# Dividing a protection resistance between pad diodes and a shared clamp

**Student:** My chip has $N$ pads. Each pad has a diode to the supply rail, and one transistor clamp joins that rail to ground. The voltage limit leaves me a total resistance $R$ for the discharge path. I gave half to the diode and half to the clamp. What is wrong with that?

**Lecturer:** Nothing is wrong with the voltage, but the area can be smaller. Let a diode of resistance $R_d$ occupy the area $A_d/R_d$, and let a clamp of resistance $R_c$ occupy $A_c/R_c$. The constants $A_d$ and $A_c$ are products of resistance and area, in Ω µm² for example; they are not areas themselves. I claim that the smallest total area is

$$S_{\min}=\frac{\left(\sqrt{N A_d}+\sqrt{A_c}\right)^2}{R},\qquad \frac{R_d}{R_c}=\sqrt{\frac{N A_d}{A_c}} .$$

**Student:** You have assumed that area goes as one over resistance. A diode is not a resistor. Where does that law come from?

**Lecturer:** From building each device out of identical cells in parallel. Here is the first premise. In the conducting state, a diode cell of area $s_d$ obeys the piecewise-linear law

$$v=V_d+i\,r_d ,$$

where $V_d$ is a fixed offset voltage and $r_d$ the resistance of the cell. Put $n_d$ such cells in parallel, with connections of zero resistance. They share the voltage $v$, so each carries the same current $i=(v-V_d)/r_d$. If the total current is $I$, then $i=I/n_d$ and

$$v=V_d+I\,\frac{r_d}{n_d}.$$

The offset has not changed, and the resistance is $R_d=r_d/n_d$. The area is

$$n_d s_d=\frac{r_d s_d}{R_d}=\frac{A_d}{R_d},\qquad A_d=r_d s_d .$$

**Student:** And the transistor clamp?

**Lecturer:** The same premise, with its own constants. A conducting transistor finger of area $s_c$ obeys $v=V_c+i\,r_c$. With $n_c$ fingers in parallel, $R_c=r_c/n_c$, and the area is $A_c/R_c$ with $A_c=r_c s_c$.

**Student:** Then tell me where the budget $R$ comes from. Voltage limits are in volts, not in ohms.

**Lecturer:** The second premise describes the stress. A positive pulse with a prescribed peak current $I$ enters one pad and leaves through the ground connection. The other pads are open, the rails have zero resistance, and no current flows through the rest of the circuit or into capacitances. The whole current then passes through one diode and afterwards through the clamp. At the peak, the voltage between pad and ground is

$$V=V_d+V_c+I\,(R_d+R_c).$$

This expression increases with current, so the peak current gives the largest voltage of the conducting state. Requiring $V\le V_{\max}$ gives

$$R_d+R_c\le R,\qquad R=\frac{V_{\max}-V_d-V_c}{I},$$

and we need $V_{\max}>V_d+V_c$ for a positive budget.

**Student:** Wait. There are $N$ diodes on that rail. Aren't they in parallel, so that the path contains $R_d/N$?

**Lecturer:** They share the rail, but their other ends are at different pads. The unstressed pads are open, so no current can come through their diodes. The path contains one $R_d$. The layout, however, contains $N$ diodes, because any of the pads may be the one that is stressed, and each must meet the same limit. We make them all alike. The area to be minimised is therefore

$$S=\frac{N A_d}{R_d}+\frac{A_c}{R_c}.$$

So $N$ multiplies an area and leaves the resistance sum alone. That asymmetry is the reason the number of pads appears in the answer.

**Student:** My chip has other protection parts too, such as diodes for negative pulses.

**Lecturer:** Give them a fixed area. They then add a constant to $S$, and a constant does not move the minimum. I leave it out of $S$.

**Student:** You also wrote an inequality for the budget, and then you used an equality. Might it pay to keep some resistance in reserve?

**Lecturer:** Suppose a design has $R_d+R_c<R$. Raise $R_c$ until the sum equals $R$. The term $A_c/R_c$ falls and the diode term stays as it was, so the area has decreased. A design with unused budget is therefore not a minimum, and we may set $R_c=R-R_d$.

**Student:** Fine, one variable is left. Differentiate?

**Lecturer:** Yes, to find the candidate. Write $a=\sqrt{N A_d}$ and $b=\sqrt{A_c}$, both positive. Then

$$S(R_d)=\frac{a^2}{R_d}+\frac{b^2}{R-R_d},\qquad 0<R_d<R,$$

$$\frac{dS}{dR_d}=-\frac{a^2}{R_d^2}+\frac{b^2}{(R-R_d)^2}.$$

Setting the derivative to zero gives $a^2/R_d^2=b^2/R_c^2$. All four quantities are positive, so we take the positive root:

$$\frac{a}{R_d}=\frac{b}{R_c}\quad\Longrightarrow\quad \frac{R_d}{R_c}=\frac{a}{b}=\sqrt{\frac{N A_d}{A_c}} .$$

Together with $R_d+R_c=R$ this yields

$$R_d^*=\frac{a}{a+b}\,R,\qquad R_c^*=\frac{b}{a+b}\,R .$$

**Student:** A zero derivative could be a maximum. Or there might be something lower near an end of the interval.

**Lecturer:** Then let us compare every allowed division with the claimed minimum, without derivatives. Subtract $(a+b)^2/R$ from $S$ and use the common denominator $R R_d R_c$:

$$S-\frac{(a+b)^2}{R}=\frac{a^2R_cR+b^2R_dR-(a+b)^2R_dR_c}{R\,R_d\,R_c}.$$

In the first two terms of the numerator, replace $R$ by $R_d+R_c$:

$$a^2R_dR_c+a^2R_c^2+b^2R_d^2+b^2R_dR_c-(a^2+2ab+b^2)R_dR_c .$$

The terms $a^2R_dR_c$ and $b^2R_dR_c$ cancel. What remains is $a^2R_c^2-2ab\,R_dR_c+b^2R_d^2$, a perfect square. Hence

$$S=\frac{(a+b)^2}{R}+\frac{(aR_c-bR_d)^2}{R\,R_d\,R_c}.$$

The last term cannot be negative, and it vanishes if and only if $aR_c=bR_d$. So the minimum is global, it is unique, and its value is $(a+b)^2/R$. That proves both parts of the claim.

**Student:** All right, it is a minimum. But my equal division is simple. How much do I lose by it?

**Lecturer:** Let $x=R_d/R$ be the diode's share of the budget, and let $x^*=a/(a+b)$ be the best share. Since $R_c=(1-x)R$,

$$aR_c-bR_d=R\,[a-(a+b)x]=(a+b)R\,(x^*-x).$$

Insert this in the square and divide by $S_{\min}=(a+b)^2/R$:

$$\frac{S}{S_{\min}}-1=\frac{(x-x^*)^2}{x(1-x)} .$$

For your division $x=\tfrac12$, and the relative excess is $(1-2x^*)^2$. It is zero if $x^*=\tfrac12$, which means $N A_d=A_c$. In that case your rule and mine coincide.

**Student:** Here is another rule, then. The part that needs more area should get less resistance, because low resistance is what area buys. You give it more. That seems backwards.

**Lecturer:** Look at what one more ohm saves. Increasing $R_d$ by a small amount $\delta$ reduces the diode area by $a^2\delta/R_d^2$ to first order. Taking the same $\delta$ from the clamp increases its area by $b^2\delta/R_c^2$. If $a>b$ and the two resistances are equal, the saving exceeds the cost, so resistance should move to the diodes. It moves until the two rates agree. The part whose area is more expensive is relieved by being allowed a larger resistance.

**Student:** Does that at least make the two areas equal?

**Lecturer:** No. At the minimum the total diode area and the clamp area are

$$\frac{a^2}{R_d^*}=\frac{a(a+b)}{R},\qquad \frac{b^2}{R_c^*}=\frac{b(a+b)}{R}.$$

Their ratio is $a/b$, the same as the ratio of the resistances. The area and the resistance are divided in the same proportion.

**Student:** So if I add pads, the diodes get a greater share of the area. Then each diode grows?

**Lecturer:** Check it for one diode. Divide the total diode area by $N$ and put back $a$ and $b$:

$$\frac{A_d}{R_d^*}=\frac{a(a+b)}{N R}=\frac{1}{R}\left(A_d+\sqrt{\frac{A_dA_c}{N}}\right).$$

With $R$, $A_d$ and $A_c$ fixed, this decreases as $N$ increases. The clamp area is

$$\frac{A_c}{R_c^*}=\frac{1}{R}\left(A_c+\sqrt{N A_dA_c}\right),$$

which increases. A larger clamp is shared by all pads, and its lower resistance permits a smaller diode at each of them.

**Student:** One more objection. I can't draw a fraction of a finger. Your $n_d$ and $n_c$ must be whole numbers.

**Lecturer:** The derivation treated them as continuous. Whole numbers are among the values it allowed, so no whole-number layout that meets the limit can have an area below $S_{\min}$. Now round both optimal counts up. Neither resistance rises, so the limit is still met. Each device gains less than one cell, and therefore

$$S_{\min}\le S_{\text{rounded}}<S_{\min}+N s_d+s_c .$$

**Student:** And if the diode must also have some minimum size, to survive the heat?

**Lecturer:** That is an additional condition, and it removes some designs from the set we searched. If our optimum satisfies the condition, it is still the minimum of the smaller set. If it does not, the problem has to be solved again with that condition included. The result I have proved takes the voltage limit as the sole requirement.

**Student:** Then let me see it work on my analog chip. It has four signal pads and a large transistor clamp. Supply and ground have their own connections.

**Lecturer:** We treat a model chip with $N=$ 4. The prescribed peak current is 2 A, and the pad may rise to 6 V above ground. For the devices I assume offsets of 0.8 V for the diode and 1 V for the clamp. I also assume a diode cell of 20 Ω and 20 µm², and a transistor finger of 100 Ω and 60 µm². The results belong to this model.

**Student:** The budget first. I subtract both offsets from the limit and divide by the current. That gives $R=$ 2.10 Ω.

**Lecturer:** Now the products of resistance and area.

**Student:** $A_d=r_ds_d=$ 400 Ω µm² and $A_c=r_cs_c=$ 6000 Ω µm². The resistance ratio is $R_d/R_c=\sqrt{N A_d/A_c}=$ 0.516. With the sum fixed at $R$, I get these values:

| Part | Resistance (Ω) | Area (µm²) |
|---|---|---|
| One diode | 0.715 | 559 |
| All four diodes | one in the path | 2240 |
| Clamp | 1.38 | 4330 |

**Lecturer:** And the total?

**Student:** The formula gives $S_{\min}=$ 6570 µm². My equal division would take 7240 µm², which is 10.2 % more. The clamp is larger than the four diodes together, and it also takes the larger part of the resistance.

The total area has its minimum at a diode share of $x^*=$ 0.341, and my equal division lies to the right of it, where the clamp area is already rising faster than the diode area falls. The curves show the areas against $x=R_d/R$, with $N=$ 4, $R=$ 2.10 Ω and the products $A_d$ and $A_c$ held fixed. At the minimum, the clamp curve lies above the curve for the four diodes.

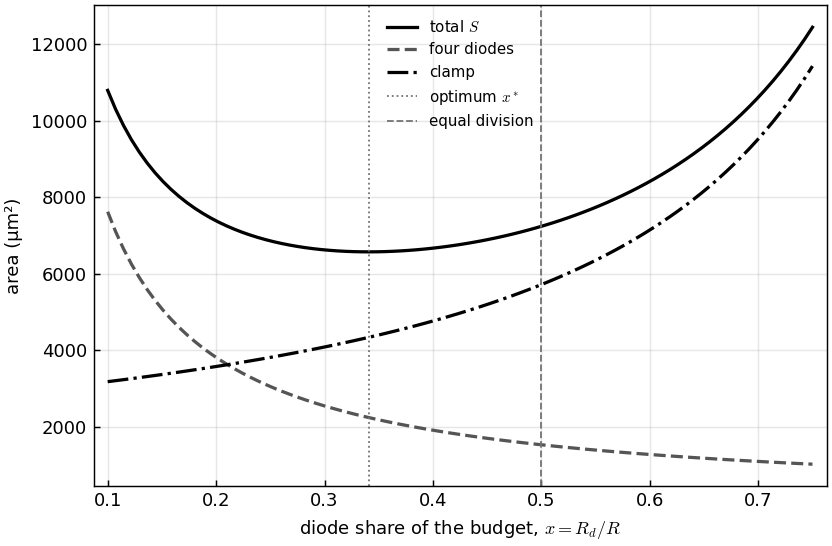

**Lecturer:** As the common proportion $a/b$ requires. Now make it a layout with whole cells.

**Student:** The optimal counts are $n_d=$ 27.97 and $n_c=$ 72.21. Rounded up, they are 28 cells in each diode and 73 fingers in the clamp. The area becomes 6620 µm², and the peak voltage at the pad is 5.97 V, which is below the limit.